\section*{Exchange-induced absorption of Mn$^{2+}$ pairs in KMgF$_3$: what happens if I change the conditions?}

\textbf{Question.} I model a Mn$^{2+}$ pair in KMgF$_3$ as two ions of spin $s=5/2$, both orbital singlets, with exchange energy $J\,\mathbf s_a\cdot\mathbf s_b$ and an assumed $J=$ 0.5 meV. Light takes one ion to spin $s-1$ through the Tanabe dipole $\mathbf P=\sum_{ij}\boldsymbol\Pi_{ij}\,\mathbf s_{ai}\cdot\mathbf s_{bj}$. How does the intensity respond if I

(a) heat from 5 K to 10 K,

(b) heat from 100 K to 300 K,

(c) reverse the sign of $J$ at 5 K, or

(d) apply 1 GPa at 5 K?

\textbf{Answer.} First find which pair spins $S$ absorb. Let ion $a$ be excited while $b$ keeps its ground multiplet. For one polarisation and one final orbital state, the dipole acts as $O=\mathbf V_a\cdot\mathbf s_b$, where the vector operator $\mathbf V_a$ takes spin $s$ to $s-1$. $O$ conserves $S$.

The strength per initial state, summed over final spin states, is the expectation value of $O^\dagger O$. This is a scalar containing tensors of rank at most 2 on each ion, hence a quadratic polynomial in $\mathbf s_a\cdot\mathbf s_b$, or equally in $X=S(S+1)$. The excited pair has $S=1,\dots,2s-1$, so the polynomial vanishes at $S=0$ and $S=2s$:
\begin{equation}
g_S\propto X\,[2s(2s+1)-X]=S(S+1)(2s-S)(S+2s+1).
\end{equation}
For $s=5/2$ this gives $7:18:27:25$ for $S=1$ to $4$. Exciting $b$ instead gives the same function.

With $E_S=JS(S+1)/2$ (constant dropped), the intervals are $E_S-E_{S-1}=JS$. I define intensity as thermally averaged line strength, relative to equal population of all 36 states:
\begin{equation}
F=\frac{1}{\bar g}\,\frac{\sum_S(2S+1)\,g_S\,e^{-E_S/kT}}{\sum_S(2S+1)\,e^{-E_S/kT}},\qquad
\bar g=\frac{1}{36}\sum_S(2S+1)\,g_S .
\end{equation}
The common factor in $g_S$ is held fixed in (a)--(c).

\textbf{Reasoning first}

(a) \emph{Up.} The ground level $S=0$ is dark, and the first bright level lies $J$ above it. Its Boltzmann factor grows by a factor 1.79.

(b) \emph{Down.} Heating now feeds the top level $S=5$, which is dark and holds 11 of the 36 states. Expanding $F$ to first order in $J/kT$ gives
\begin{equation}
F\simeq 1+\frac{7J}{4kT},
\end{equation}
which falls towards 1 on heating when $J>0$. It predicts a ratio of 0.939.

(c) \emph{Strongly down.} The ground level is now $S=5$, also dark, but the nearest bright level lies $5|J|$ above it instead of $|J|$. The Boltzmann factors alone give a ratio $e^{-4|J|/kT}=$ 0.00964.

(d) \emph{Hot line down relative to its neighbour.} Suppose the $S=1$ and $S=2$ lines are resolved. Their intensity ratio is free of the common dipole factor:
\begin{equation}
R=\frac{F_2}{F_1}=\frac{30}{7}\,e^{-2J/kT}.
\end{equation}
Assume $J\propto a^{-n}$ with $n=$ 10, a pair distance that scales with the lattice constant $a$, and a constant bulk modulus $B$. Then $J(P)=J(0)\,e^{nP/3B}$, so pressure widens the interval $2J$ and lowers $R$. I use $B=$ 75.1 GPa (compiled room-temperature value, Vaitheeswaran 2007), assumed to hold at 5 K too.

\textbf{Then the full sums}

\begin{tabular}{lllll}
Change & Quantity & Before & After & After/before\\
\hline
(a) heating, cold & $F$ & 0.311 & 0.614 & 1.97\\
(b) heating, warm & $F$ & 1.08 & 1.03 & 0.959\\
(c) $J\to-J$ & $F$ & 0.311 & 0.00426 & 0.0137\\
(d) pressure & $R$ & 0.421 & 0.379 & 0.900
\end{tabular}

All four signs agree with the reasoning. Heating therefore has no fixed sign for $J>0$: it brightens the pair in (a) and dims it in (b). These sizes belong to the model with the assumed $J$ and $n$.

The relative intensity $F$ is plotted against temperature for both signs of $J$, with $|J|=$ 0.5 meV and the common dipole factor held fixed. For $J>0$ it rises from near zero, passes a shallow maximum above the equal-population value and then falls back towards it. For $J<0$ it stays below that value and rises towards it on heating.

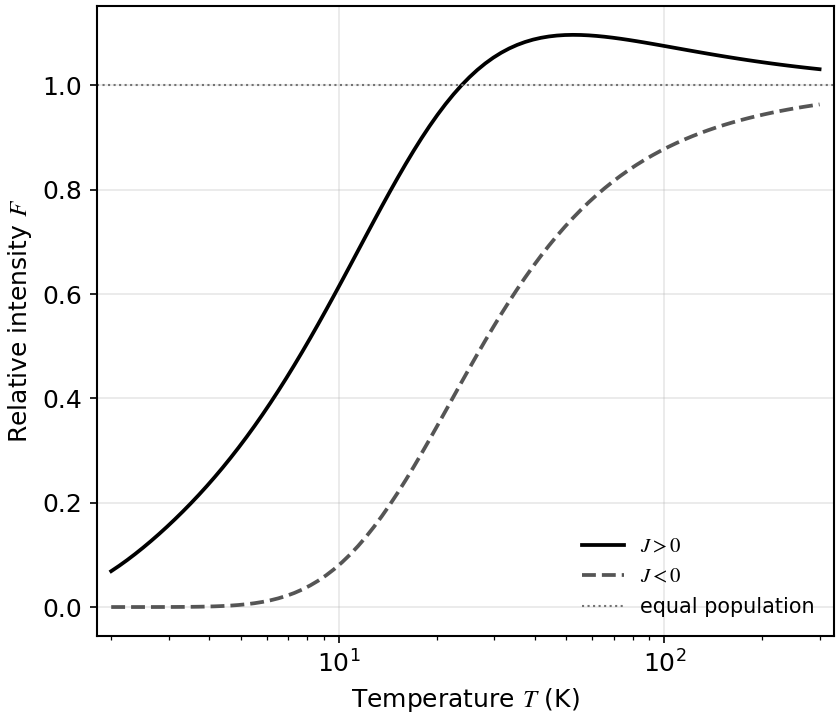

